# The radiative correction to the s-state hyperfine splitting through order α(Zα)

**Conventions and premises.** Units are $\hbar=c=1$ with Heaviside–Lorentz fields, so $e^2=4\pi\alpha$. One electron, of mass $m$ and charge $-e$, occupies an $ns$ state. The nucleus is an infinitely heavy point with charge $Ze$, spin $I$ and magnetic moment $\boldsymbol\mu=g_I\mu_N\mathbf I$, where $\mu_N=e/2m_p$. The potential energy and the vector potential are

$$V(r)=-\frac{Z\alpha}{r}+V_U(r),\qquad \mathbf A=\frac{\boldsymbol\mu\times\hat{\mathbf r}}{4\pi r^2}\,M(r),$$

with $V_U=0$ and $M=1$ in the absence of radiative corrections. We write $\gamma=mZ\alpha$ and take $Z\alpha\ll1$, so that the atomic length $1/\gamma$ far exceeds the Compton length $1/m$.

The calculation is of first order in $\boldsymbol\mu$ and contains one loop. The relative correction $x$ is the radiative shift of the splitting divided by the Fermi splitting of Problem 1. Terms of order $\alpha(Z\alpha)^2$, with or without logarithms of $Z\alpha$, are dropped. Three results of one-loop QED serve as premises: Schwinger's anomalous moment (Problem 2), Uehling's polarisation function (Problem 3) and the self-energy binding coefficient (Problem 8).

## 1. Beside "the splitting is a contact term"

**Problem.** An s state of energy $m+\varepsilon$ has the upper spinor $g\chi/\sqrt{4\pi}$ and the lower spinor $-if\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi/\sqrt{4\pi}$, with $\int(g^2+f^2)r^2dr=1$. The radial Dirac equations are

$$g'=(2m+\varepsilon-V)f,\qquad f'+\frac{2f}{r}=(V-\varepsilon)g. \tag{1}$$

Reduce the hyperfine splitting to one radial integral, and evaluate it to leading order in $Z\alpha$.

**Solution.** The perturbation $e\,\boldsymbol\alpha\cdot\mathbf A$, where $\boldsymbol\alpha$ denotes the Dirac matrices, couples the upper spinor to the lower one. The two cross terms combine into

$$-i[\boldsymbol\sigma\cdot\mathbf A,\boldsymbol\sigma\cdot\hat{\mathbf r}]=2\boldsymbol\sigma\cdot(\mathbf A\times\hat{\mathbf r}).$$

The angular average of $(\boldsymbol\mu\times\hat{\mathbf r})\times\hat{\mathbf r}$ is $-\tfrac23\boldsymbol\mu$, and the $1/r^2$ of the vector potential cancels the $r^2$ of the volume element. The spin Hamiltonian is therefore

$$H_{\rm hf}=\frac{e}{3\pi}\,\boldsymbol\sigma\cdot\boldsymbol\mu\;J,\qquad J=-\int_0^\infty g\,f\,M\,dr. \tag{2}$$

To leading order $g$ is the Schrödinger radial function, with $g_0^2\equiv g(0)^2=4\gamma^3/n^3$, and $f=g'/2m$. For $M=1$ the product $gf$ is then the derivative of $g^2/4m$. The operator $\boldsymbol\sigma\cdot\mathbf I$ has the eigenvalues $I$ and $-(I+1)$, which differ by $2I+1$. This gives the Fermi splitting:

$$J_0=\frac{g_0^2}{4m},\qquad \Delta E_F=\frac23\,g_I(2I+1)\,\frac{\alpha(Z\alpha)^3}{n^3}\,\frac{m^2}{m_p}. \tag{3}$$

The value at the origin arises from integrating a derivative, while the integrand of $J$ extends over the whole atom. A relative change of order $\alpha$ in that integrand, confined to $r\lesssim1/m$, thus changes $J$ by a fraction of order $\alpha\gamma/m=\alpha(Z\alpha)$.

## 2. Beside "multiply by the anomalous moment"

**Problem.** In a magnetic field whose wave numbers satisfy $k\ll m$, the electron's anomalous moment adds the energy $a_e\mu_B\,\boldsymbol\sigma\cdot\mathbf B$, with $\mu_B=e/2m$ and Schwinger's value $a_e=\alpha/2\pi$. The field of a point dipole contains all wave numbers. Find the contribution to $x$, and find for 1s the fraction of it that comes from $k>m$.

**Solution.** The Fourier transform of the dipole field is $\boldsymbol\mu-\hat{\mathbf k}(\hat{\mathbf k}\cdot\boldsymbol\mu)$, with angular average $\tfrac23\boldsymbol\mu$. For a spherical density $\rho$ with transform $\tilde\rho$,

$$\langle a_e\mu_B\,\boldsymbol\sigma\cdot\mathbf B\rangle=a_e\frac{e}{3m}\,\boldsymbol\sigma\cdot\boldsymbol\mu\int\frac{d^3k}{(2\pi)^3}\,\tilde\rho(k)=a_e\frac{e}{3m}\,\boldsymbol\sigma\cdot\boldsymbol\mu\,\rho(0).$$

Since $\rho(0)=g_0^2/4\pi=mJ_0/\pi$, this is $a_e$ times the leading value of (2). The contribution to $x$ is $\alpha/2\pi$.

For 1s, $\tilde\rho=16\gamma^4/(k^2+4\gamma^2)^2$. The wave numbers therefore enter with the normalised weight

$$w(k)\,dk=\frac{8\gamma}{\pi}\,\frac{k^2\,dk}{(k^2+4\gamma^2)^2}. \tag{4}$$

The weight is concentrated at $k\sim\gamma\ll m$, which justifies the constant $a_e$ at leading order. Its tail is $8\gamma\,dk/\pi k^2$, so the fraction above $k=m$ is $8Z\alpha/\pi$ to leading order. In this tail the premise $k\ll m$ does not hold, and the resulting change of $x$, of order $\alpha(Z\alpha)$, belongs to the self-energy coefficient of Problem 8.

## 3. Beside "vacuum polarisation modifies both fields"

**Problem.** With $e$ the renormalised charge, one electron loop multiplies each Fourier component of a static field by Uehling's function

$$D(k)=1+\int_1^\infty dt\,u(t)\,\frac{k^2}{k^2+\lambda^2},\qquad \lambda=2mt, \tag{5}$$

$$u(t)=\frac{2\alpha}{3\pi}\left(1+\frac{1}{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}.$$

Find $V_U$ and $M$, and evaluate the integrals of $u/t$ and $u/t^2$.

**Solution.** The factor $k^2/(k^2+\lambda^2)$ turns $1/k^2$ into $1/(k^2+\lambda^2)$, and hence $1/r$ into $e^{-\lambda r}/r$. The bare vector potential is $-\boldsymbol\mu\times\nabla(1/4\pi r)$, so the same replacement is made there under the gradient. With

$$-r^2\frac{d}{dr}\frac{e^{-\lambda r}}{r}=(1+\lambda r)e^{-\lambda r}$$

the two modifications are

$$V_U=-\frac{Z\alpha}{r}\int_1^\infty dt\,u\,e^{-\lambda r},\qquad M-1=\int_1^\infty dt\,u\,(1+\lambda r)e^{-\lambda r}. \tag{6}$$

Both have a range of order $1/m$, because $\lambda\ge2m$. The substitution $t=1/\cos\theta$ gives

$$\int_1^\infty\frac{u}{t}\,dt=\frac{2\alpha}{3\pi}\int_0^{\pi/2}\left(1+\tfrac12\cos^2\theta\right)\sin^2\theta\,d\theta=\frac{2\alpha}{3\pi}\left(\frac\pi4+\frac{\pi}{32}\right)=\frac{3\alpha}{16}. \tag{7}$$

The angular integral supplies a factor $\pi$ that cancels the one in $u$. With one more factor $\cos\theta$ it equals $\tfrac13+\tfrac1{15}=\tfrac25$, so $\int_1^\infty(u/t^2)\,dt=4\alpha/15\pi$.

Equation (5) describes a loop attached to the nucleus once. By Furry's theorem the loop attached twice vanishes. The loop attached three times carries two more factors of $Z\alpha$ and is dropped.

## 4. Beside "the Uehling potential perturbs the wave function"

**Problem.** The potential $V_U$ varies over the length $1/m$, which corresponds to relativistic momenta. Find its contribution $x_E$ from the Dirac equations, without assuming a slow electron.

**Solution.** For $Z\alpha/m\ll r\ll1/\gamma$ we have $|\varepsilon|\ll|V|\ll m$, and $g$ stays close to $g_0$. We can therefore expand in $V$. Starting from $g=g_0$, $f=0$, the second of equations (1) gives

$$f(r)=\frac{g_0}{r^2}\int_0^r V(r')\,r'^2\,dr'. \tag{8}$$

The homogeneous solution $f\propto1/r^2$ would require a point source at the origin and is excluded. The Coulomb potential gives the constant $f=-Z\alpha g_0/2$, and $V_U$ adds

$$\delta f=-Z\alpha\,g_0\int_1^\infty dt\,u\,\frac{1-(1+\lambda r)e^{-\lambda r}}{\lambda^2r^2}.$$

The change of (2) is $\delta J=-\int(g\,\delta f+f\,\delta g)\,dr$. In the second term $f$ and $\delta g$ each contain one potential, so this term has an extra factor $Z\alpha$ and is dropped. In the first term we set $g=g_0$. Integration by parts of (8) gives

$$\int_0^\infty\delta f\,dr=g_0\int_0^\infty rV_U\,dr.$$

Dividing by $J_0$ and using (7),

$$x_E=-4m\int_0^\infty rV_U\,dr=4\gamma\int_1^\infty\frac{u}{\lambda}\,dt=\frac38\,\alpha(Z\alpha). \tag{9}$$

The integral was extended over all $r$. The inner region $r\lesssim Z\alpha/m$ is a fraction $Z\alpha$ of the range of $V_U$. The outer region $r\gtrsim1/\gamma$ holds a fraction of order $Z\alpha$ of the integral, because $\delta f$ falls as $1/r^2$. Both affect the dropped order.

The normalisation of the state also changes. On the atomic scale $V_U$ acts as a contact potential and shifts the level by

$$\rho(0)\int V_U\,d^3r=-\frac{4\alpha(Z\alpha)^4m}{15\pi n^3}.$$

The level spacing is of order $(Z\alpha)^2m$. The wave function at atomic distances, and with it the normalisation, thus changes at relative order $\alpha(Z\alpha)^2$, which leaves (9) intact.

## 5. Beside "the magnetic loop"

**Problem.** Find the contribution $x_M$ of the modified vector potential.

**Solution.** Now the wave function is unperturbed and $M$ changes. Within the range of $M-1$, equation (8) gives $gf=-Z\alpha g_0^2/2$. Also

$$\int_0^\infty(1+\lambda r)e^{-\lambda r}\,dr=\frac2\lambda .$$

Inserting these in (2) and dividing by $J_0$,

$$x_M=2\gamma\int_0^\infty(M-1)\,dr=4\gamma\int_1^\infty\frac{u}{\lambda}\,dt=\frac38\,\alpha(Z\alpha). \tag{10}$$

A constant $g$ with $f=0$ would have given zero. The factor $Z\alpha$ in (10) comes from the lower component that the Coulomb field induces, or equivalently from the cusp $g'=2mf=-\gamma g_0$. In both (9) and (10) the factor $g_0^2$ cancels against $J_0$, so neither depends on $n$.

## 6. Beside "the two parts are equal"

**Problem.** Equations (9) and (10) agree for each $\lambda$ separately, before the integration over $t$. Find the reason.

**Solution.** Give the Coulomb field a factor $D_E(k)$ and the dipole field a factor $D_M(k)$, each of the form (5). With the spherical Bessel functions $j_0$ and $j_1$,

$$V(r)=-\frac{2Z\alpha}{\pi}\int_0^\infty D_E\,j_0(kr)\,dk .$$

Since $\int_0^r j_0(kr')\,r'^2dr'=r^2j_1(kr)/k$, equation (8) becomes

$$f(r)=-\frac{2Z\alpha g_0}{\pi}\int_0^\infty D_E\,\frac{j_1(kr)}{k}\,dk .$$

The radial integral in (2) follows from $k\,j_1(kr)=-dj_0(kr)/dr$ and an integration by parts:

$$\int_0^\infty(1+\lambda r)e^{-\lambda r}j_1(kr)\,dr=\frac1k\left(1-\frac{\lambda^2}{k^2+\lambda^2}\right)=\frac{k}{k^2+\lambda^2}.$$

The bare dipole is the case $\lambda=0$, and so $\int_0^\infty M\,j_1(kr)\,dr=D_M/k$. The short-distance part of $J/J_0$ thus has the integrand $(8\gamma/\pi)\,D_ED_M/k^2$. Its radiation-free part is the tail of (4), already counted in $J_0$. The terms linear in the loop are

$$x_{VP}=\frac{8\gamma}{\pi}\int_0^\infty\frac{dk}{k^2}\,\bigl[(D_E-1)+(D_M-1)\bigr]=\frac34\,\alpha(Z\alpha), \tag{11}$$

where $\int_0^\infty dk/(k^2+\lambda^2)=\pi/2\lambda$ and (7) were used.

On the scale $m$ the electron enters and leaves at rest. It takes a momentum $k$ from one field and returns it to the other. The two polarisation factors are therefore evaluated at the same $k$, and the loop contributes equally in either place.

## 7. Beside "the rest of the atom drops out"

**Problem.** Check (9) and (10) with the full normalised Schrödinger state $\psi=(\gamma^3/\pi)^{1/2}e^{-\gamma r}$ and $f=g'/2m$. For one value of $\lambda$, find the relative changes $R_E$ and $R_M$ of $J$ caused by $\delta V=-Z\alpha\,e^{-\lambda r}/r$ and by $\delta M=(1+\lambda r)e^{-\lambda r}$.

**Solution.** Put $y=2\gamma r$ and $b=2\gamma/(2\gamma+\lambda)$. The magnetic change is a direct integral:

$$R_M=2\gamma\int_0^\infty e^{-2\gamma r}\,\delta M\,dr=2b-b^2 .$$

For the electric change, $J=g(0)^2/4m$ gives $R_E=2\,\delta\psi(0)/\psi(0)$. To obtain $\delta\psi(0)$, define

$$\phi=-\frac{m\gamma}{\pi}\,e^{-\gamma r}h(y),\qquad h=\frac1y-\ln y-C+\frac52-\frac y2,$$

where $C$ is Euler's constant. Differentiation gives $h''+(2/y-1)h'=\tfrac12$, and near the origin $\phi\to-m/2\pi r$. With $H_0$ the Coulomb Hamiltonian and $E_0$ its ground-state energy, these two facts mean

$$(H_0-E_0)\phi=\psi(0)\psi(\mathbf r)-\delta^3(\mathbf r).$$

The constant in $h$ makes $\int_0^\infty y^2e^{-y}h\,dy=0$, so $\phi$ is orthogonal to $\psi$.

The first-order equation is $(H_0-E_0)\delta\psi=(\delta E-\delta V)\psi$, and normalisation makes $\delta\psi$ orthogonal to $\psi$. Multiplying it by $\phi$ and integrating gives $\delta\psi(0)=\int\phi\,\delta V\,\psi\,d^3r$. With $\int_0^\infty y\,(\ln y+C)\,e^{-y/b}dy=b^2(1+\ln b)$,

$$R_E=2\int_0^\infty y\,h\,e^{-y/b}\,dy=2b+(3-2\ln b)\,b^2-2b^3 .$$

At $\lambda=0$, where $b=1$, the perturbations rescale the charge and the moment. The values $R_E=3$ and $R_M=1$ then reproduce the dependence $Z^3g_I$ of (3).

For the loop, $b=Z\alpha/(t+Z\alpha)$. Both functions begin with $2Z\alpha/t$, and integration with $u$ returns $\tfrac38\alpha(Z\alpha)$ for each. Their difference begins at order $(Z\alpha)^2\ln Z\alpha$. The equal sharing is thus a property of the order $\alpha(Z\alpha)$, and the dropped order contains logarithms.

## 8. Beside "the total changes sign"

**Problem.** In the self-energy, the electron emits and reabsorbs a virtual photon. At order $\alpha(Z\alpha)$ it meets the dipole field once and the Coulomb field once, and the photon is attached to the electron line in all possible ways. Take as a premise, not derived here, the result of Kroll and Pollock and of Karplus and Klein for an $ns$ state and a static point nucleus:

$$x_{SE}=\frac{\alpha}{2\pi}+\left(\ln2-\frac{13}{4}\right)\alpha(Z\alpha). \tag{12}$$

Assemble $x$ and find its zero as a function of $Z$.

**Solution.** The first term of (12) is the result of Problem 2. The second is the whole self-energy contribution of its order, including the tail $k\gtrsim m$ of the anomalous-moment term, so that tail is not added again. At one loop, self-energy and vacuum polarisation add. With $-\tfrac{13}{4}+\tfrac38+\tfrac38=-\tfrac52$,

$$\boxed{\,x=\frac{\alpha}{2\pi}+\left(\ln2-\frac52\right)\alpha(Z\alpha)\,} \tag{13}$$

for every $ns$ state. The self-energy coefficient is −2.557, and vacuum polarisation raises it to −1.807. The binding term is negative and grows linearly with $Z$, so (13) can be written

$$x=\frac{\alpha}{2\pi}\left(1-\frac{Z}{Z_0}\right),\qquad Z_0=\frac{1}{2\pi\alpha\left(\tfrac52-\ln2\right)}. \tag{14}$$

With $1/\alpha$ = 137.036, the zero lies at $Z_0$ = 12.07. Expression (13) is positive up to $Z=12$ and negative from $Z=13$.

The sum of (11) and (12) that gives (13) is plotted against $Z$, treated as continuous, together with its two parts; the lines hold for every $ns$ state through order $\alpha(Z\alpha)$. The self-energy falls linearly below the constant $\alpha/2\pi$ and alone would vanish at $Z$ = 8.53. Vacuum polarisation is positive and offsets part of this fall, so the total reaches zero only at $Z_0$ = 12.07.

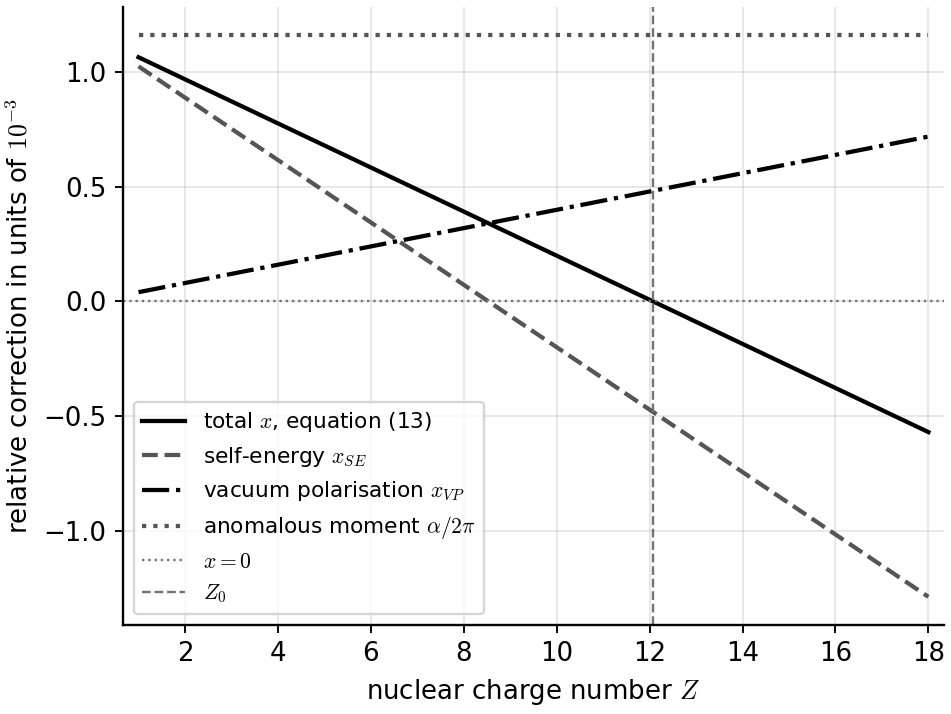

This zero belongs to the two-term expression. Adding a term $\xi\,\alpha(Z\alpha)^2$ of the dropped order moves it, to first order in $\xi$, by

$$\frac{\delta Z_0}{Z_0}=\frac{\xi\,Z_0\alpha}{\tfrac52-\ln2},$$

which is 4.9 per cent for each unit of $\xi$.

## 9. Beside the numbers for the 1s state of ¹³C⁵⁺

**Problem.** Evaluate each part of $x$ for $Z$ = 6. Convert the parts to frequencies for a model of the ¹³C nucleus: a static point with an assumed spin $I$ = 0.5 and an assumed moment of 0.7 $\mu_N$. Compare the radiative shift with the relativistic correction contained in (2).

**Solution.** Here $Z\alpha$ = 0.0438. The nuclear spin and moment cancel from $x$, so its parts are fixed by $Z$ and $\alpha$. The frequencies rest on the assumed parameters and are those of the model. With $g_I$ = 1.4 and $n=1$, equation (3) gives a Fermi frequency $\nu_F$ = 76.939 GHz.

| Part | Expression | Contribution to $x$ | Model shift (MHz) |
|---|---|---|---|
| Anomalous moment | $\alpha/2\pi$ | 0.001161 | 89.4 |
| Self-energy, binding term | $(\ln2-\tfrac{13}{4})\,\alpha(Z\alpha)$ | −8.17 × 10⁻⁴ | -62.9 |
| Uehling-perturbed wave function | $\tfrac38\alpha(Z\alpha)$ | 1.20 × 10⁻⁴ | 9.2 |
| Magnetic loop | $\tfrac38\alpha(Z\alpha)$ | 1.20 × 10⁻⁴ | 9.2 |
| Total | equation (13) | 5.84 × 10⁻⁴ | 44.9 |

By (14), the binding terms together cancel the fraction $Z/Z_0$ = 0.497 of the anomalous-moment term, about one half. Vacuum polarisation supplies 41 per cent of the total. The first dropped order has the prefactor $\alpha(Z\alpha)^2$ = 1.4 × 10⁻⁵, which multiplies a logarithm-dependent coefficient not determined here.

For the relativistic correction, put $s=\sqrt{1-(Z\alpha)^2}$. Substitution shows that the Coulomb equations (1) are solved by

$$g\propto r^{s-1}e^{-\gamma r},\qquad f=-\eta g,\qquad \eta=\frac{Z\alpha}{1+s},\qquad \varepsilon=m(s-1).$$

Using $\eta/(1+\eta^2)=Z\alpha/2$ and $J_0=Z\alpha\,\gamma^2$, the normalised integral (2) is

$$J=\frac{\eta}{1+\eta^2}\,(2\gamma)^2\,\frac{\Gamma(2s-1)}{\Gamma(2s+1)}=KJ_0,\qquad K=\frac{1}{s(2s-1)} .$$

For carbon $K-1$ = 0.00288, which is 4.9 times $x$. This term contains no loop and is not part of $x$. The forms $K+x$ and $K(1+x)$ differ at the dropped order $\alpha(Z\alpha)^2$, so the splitting can be written $\nu=\nu_F(K+x)$.

The model's Dirac splitting is $K\nu_F$ = 77.161 GHz. The radiative correction through order $\alpha(Z\alpha)$, $x$ = 5.84 × 10⁻⁴, raises it by 44.9 MHz to 77.206 GHz.